## Inhibition strength and cutoff loading in the percolation model

A diazonaphthoquinone (DNQ) group added to a novolac resin lowers the rate at which an alkaline developer dissolves the film. The percolation model assigns this inhibition to a loss of hydrophilic sites. Two quantities follow from it: the initial slope of the logarithm of the rate against DNQ loading, and the loading at which dissolution stops.

### Premises and conventions

1. **Sites.** The resin is a set of $N$ sites, each carrying one phenolic OH group. A site is either available to the developer (hydrophilic) or unavailable. The available fraction is $p$, and without DNQ it equals $p_0$.

2. **Rate law.** The dissolution rate $R$, a thickness per unit time, depends on the composition through $p$ alone:
$$
R=\begin{cases}k\,(p-p_c)^2, & p>p_c,\\[2pt] 0, & p\le p_c,\end{cases}
\qquad 0<p_c<p_0\le 1 .
$$
The threshold $p_c$ and the prefactor $k$ do not change with DNQ loading. Developer and temperature are fixed.

3. **Blocking.** Each unexposed DNQ group makes $v$ available sites unavailable. Sites blocked by different DNQ groups are distinct.

4. **Loading.** The loading $x$ is the number of DNQ groups divided by the total number $N$ of OH groups. It is a pure number.

The abbreviation $\Delta=p_0-p_c$ denotes the distance of the undoped resin from the threshold. The symbol $\log_{10}R$ means the decimal logarithm of $R$ divided by a fixed reference rate, whose choice does not affect any derivative.

### From loading to available fraction

The undoped resin has $p_0N$ available sites. A loading $x$ corresponds to $xN$ DNQ groups. By premise 3 they block $v\,xN$ different sites, all taken from the available ones. The number left is $p_0N-vxN$, and division by $N$ gives
$$
p(x)=p_0-vx .
$$

This count requires $vx\le p_0$, since no more sites can be blocked than are available. The threshold is reached when $vx=p_0-p_c$, which is smaller than $p_0$ because $p_c>0$. The supply of available sites therefore lasts throughout the range in which the film dissolves.

The normalization of $x$ matters when $p_0<1$. If DNQ is counted per initially available OH group, the loading is $\tilde x=x/p_0$, and the available fraction becomes $p=p_0(1-v\tilde x)$. The two conventions coincide for $p_0=1$.

### The relative dissolution rate

Without DNQ the rate is
$$
R_0=k\,(p_0-p_c)^2=k\Delta^2 .
$$
With DNQ, and as long as $p(x)>p_c$,
$$
R(x)=k\,(p_0-vx-p_c)^2=k\,(\Delta-vx)^2 .
$$
Dividing the second expression by the first removes $k$:
$$
\frac{R(x)}{R_0}=\left(1-\frac{vx}{p_0-p_c}\right)^2,\qquad 0\le x<\frac{p_0-p_c}{v}.
$$

The upper limit on $x$ is the condition $p(x)>p_c$ solved for $x$. It defines the **cutoff loading**
$$
x_c=\frac{p_0-p_c}{v}.
$$
For $x\ge x_c$ the second branch of the rate law applies and $R=0$. The branch must be kept: the squared bracket by itself would grow again beyond $x_c$, although the available fraction continues to fall.

In terms of the cutoff loading, the complete result is
$$
\frac{R(x)}{R_0}=\begin{cases}(1-x/x_c)^2, & 0\le x<x_c,\\[2pt] 0, & x\ge x_c.\end{cases}
$$

### The initial inhibition slope

Define the local inhibition strength as the number of decades of rate lost per unit of added loading,
$$
S(x)=-\frac{d\log_{10}R}{dx}.
$$
For $x<x_c$ the bracket is positive, so the logarithm of its square is twice its logarithm:
$$
\log_{10}R(x)=\log_{10}R_0+\frac{2}{\ln 10}\,\ln\!\left(1-\frac{vx}{\Delta}\right).
$$
The chain rule gives
$$
\frac{d}{dx}\ln\!\left(1-\frac{vx}{\Delta}\right)=-\frac{v/\Delta}{1-vx/\Delta},
$$
and hence
$$
S(x)=\frac{2}{\ln 10}\,\frac{v}{\Delta}\,\frac{1}{1-vx/\Delta}.
$$
At $x=0$ the last factor is 1, which leaves the **initial inhibition slope**
$$
S_0=\frac{2}{\ln 10}\,\frac{v}{p_0-p_c}.
$$
The numerical factor $2/\ln 10$ is 0.869. Its numerator is the exponent of the rate law, and its denominator converts natural to decimal logarithms.

The slope grows with the number of sites each DNQ blocks. It also grows as the undoped resin approaches the threshold. The absolute loss of rate behaves differently:
$$
-\left.\frac{dR}{dx}\right|_{x=0}=2kv\Delta .
$$
At fixed $k$ and $v$, a smaller $\Delta$ thus reduces the absolute loss per DNQ while increasing the relative loss. The reason is that $R_0$ falls as $\Delta^2$, faster than the absolute loss.

### The link between slope and cutoff

Multiplying the two results eliminates both $v$ and $\Delta$:
$$
S_0\,x_c=\frac{2}{\ln 10}.
$$
Within the model, a strong initial inhibition and a low cutoff loading are therefore the same property expressed in two ways.

The relation also shows what a set of rates can determine. For $x<x_c$ the square root of the rate is
$$
\sqrt{R(x)}=\sqrt{k}\,\Delta-\sqrt{k}\,v\,x ,
$$
a straight line in $x$. Its intercept and slope fix the products $\sqrt{k}\,\Delta$ and $\sqrt{k}\,v$. Their ratio is $\Delta/v=x_c$. Three unknowns $k$, $v$ and $\Delta$ cannot be obtained from two products, so a value of $v$ requires independent knowledge of $\Delta$ or $k$.

If $R_0$ and the rate at one loading $0<x<x_c$ are known, with ratio $r=R(x)/R_0$, the positive root of the rate formula is $\sqrt r=1-x/x_c$. Solving for the cutoff gives
$$
x_c=\frac{x}{1-\sqrt r}.
$$

### Why a finite loading overstates the initial slope

Suppose the slope is estimated from the undoped rate and the rate at one finite loading $x<x_c$. The estimate is the mean of the local slope over the interval:
$$
\bar S(x)=\frac{1}{x}\int_0^x S(x')\,dx'
=\frac{1}{x}\log_{10}\frac{R_0}{R(x)}
=-\frac{2}{x\ln 10}\ln\!\left(1-\frac{x}{x_c}\right).
$$
With $u=x/x_c$ and $S_0=2/(x_c\ln 10)$, the ratio to the initial slope is
$$
\frac{\bar S}{S_0}=-\frac{\ln(1-u)}{u}=1+\frac{u}{2}+\frac{u^2}{3}+\cdots,\qquad 0<u<1 .
$$
The second equality is the power series of the logarithm divided by $u$. All its terms are positive, so the estimate exceeds $S_0$, and its relative excess is greater than $u/2$.

Two tangents at $x=0$ must also be distinguished from the model curve:

- The tangent to $R$ itself is $R_0(1-2x/x_c)$. It reaches zero at $x_c/2$, half the cutoff loading.
- The tangent to $\log_{10}R$ corresponds to the exponential $R_0\,10^{-S_0x}=R_0e^{-2x/x_c}$. At $x=x_c$ it still predicts the fraction $e^{-2}$, or 0.135, of the undoped rate, whereas the model gives zero.

A cutoff is therefore obtained by extending the straight line of $\sqrt R$, not either of these tangents.

### The role of distinct blocked sites

The linear count $p=p_0-vx$ rests on premise 3. To see its effect, replace that premise by random blocking. Each DNQ group now selects $v$ different sites uniformly from all $N$ sites, with $v$ a whole number. The choices are independent between DNQ groups and independent of whether a site was initially available. Different DNQ groups may select the same site.

A given site escapes one DNQ group with probability $1-v/N$. It escapes all $xN$ groups with probability $(1-v/N)^{xN}$. The expected available fraction for a large number of sites is
$$
p(x)=p_0\lim_{N\to\infty}\left(1-\frac{v}{N}\right)^{xN}=p_0e^{-vx}.
$$
Using this expected fraction in the same rate law gives, above the threshold,
$$
\frac{R(x)}{R_0}=\left(\frac{p_0e^{-vx}-p_c}{p_0-p_c}\right)^2 .
$$
Logarithmic differentiation at $x=0$ and the condition $p_0e^{-vx}=p_c$ then yield
$$
S_0^{\rm rand}=\frac{2}{\ln 10}\,\frac{v\,p_0}{p_0-p_c},
\qquad
x_c^{\rm rand}=\frac{1}{v}\ln\frac{p_0}{p_c}.
$$

For $p_0=1$ the initial slope equals that for distinct sites. The expansion $e^{-vx}=1-vx+v^2x^2/2-\cdots$ shows why: overlap first changes the available fraction at second order in $x$.

The cutoff does change. The inequality $\ln y>1-1/y$ for $y>1$, applied to $y=p_0/p_c$, gives
$$
\ln\frac{p_0}{p_c}>\frac{p_0-p_c}{p_0}\ge p_0-p_c ,
$$
so random blocking moves the cutoff to a higher loading. The relation $S_0x_c=2/\ln10$ thus depends on distinct blocked sites as well as on the quadratic rate law.

### Numerical illustration: a model m-cresol novolac

Take a model m-cresol novolac with $p_0=$ 1 and $p_c=$ 0.2. Let each DNQ group block an assumed $v=$ 4 distinct sites, and let the undoped film dissolve at an assumed rate $R_0=$ 50 nm/s. The results below belong to this model.

The distance from the threshold is $\Delta=$ 0.800. The initial inhibition slope and the cutoff loading are

- $S_0=$ 4.34 decades per unit of $x$, or 0.0434 decades for each DNQ group added per hundred OH groups;
- $x_c=$ 0.200 DNQ groups per OH group.

At the cutoff, a fraction 0.800 of all sites is blocked and a fraction 0.200 remains available, equal to the threshold. The table compares the model rate with the exponential that has the same initial slope.

| Loading $x$ | Available fraction $p$ | Model $R/R_0$ | Exponential $10^{-S_0x}$ |
|---|---|---|---|
| 0.05 | 0.800 | 0.562 | 0.607 |
| 0.10 | 0.600 | 0.250 | 0.368 |
| 0.15 | 0.400 | 0.0625 | 0.223 |

At the middle loading the rate is 12.5 nm/s. The mean slope between the undoped film and this loading is 6.02 decades per unit of $x$, or 1.39 times the initial slope. Inserting the same rate ratio into $x_c=x/(1-\sqrt r)$ returns the cutoff loading 0.200.

With random instead of distinct blocking, the initial slope would be unchanged because $p_0=1$, while the cutoff loading would rise to 0.402.

The DNQ loading $x$ is varied in the plot of $\sqrt{R/R_0}$, with $p_0=$ 1, $p_c=$ 0.2 and $v=$ 4 held fixed. All three curves leave the undoped film with the same slope, but distinct blocking follows a straight line to zero at $x_c=$ 0.200, random blocking bends away and reaches zero only at 0.402, and the exponential has no cutoff.

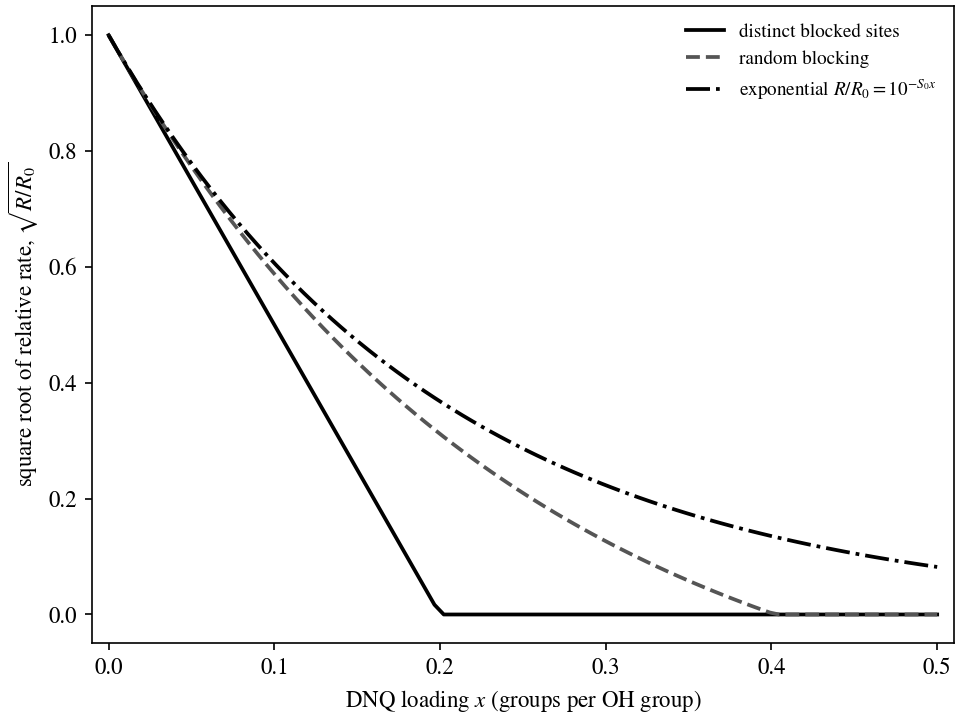

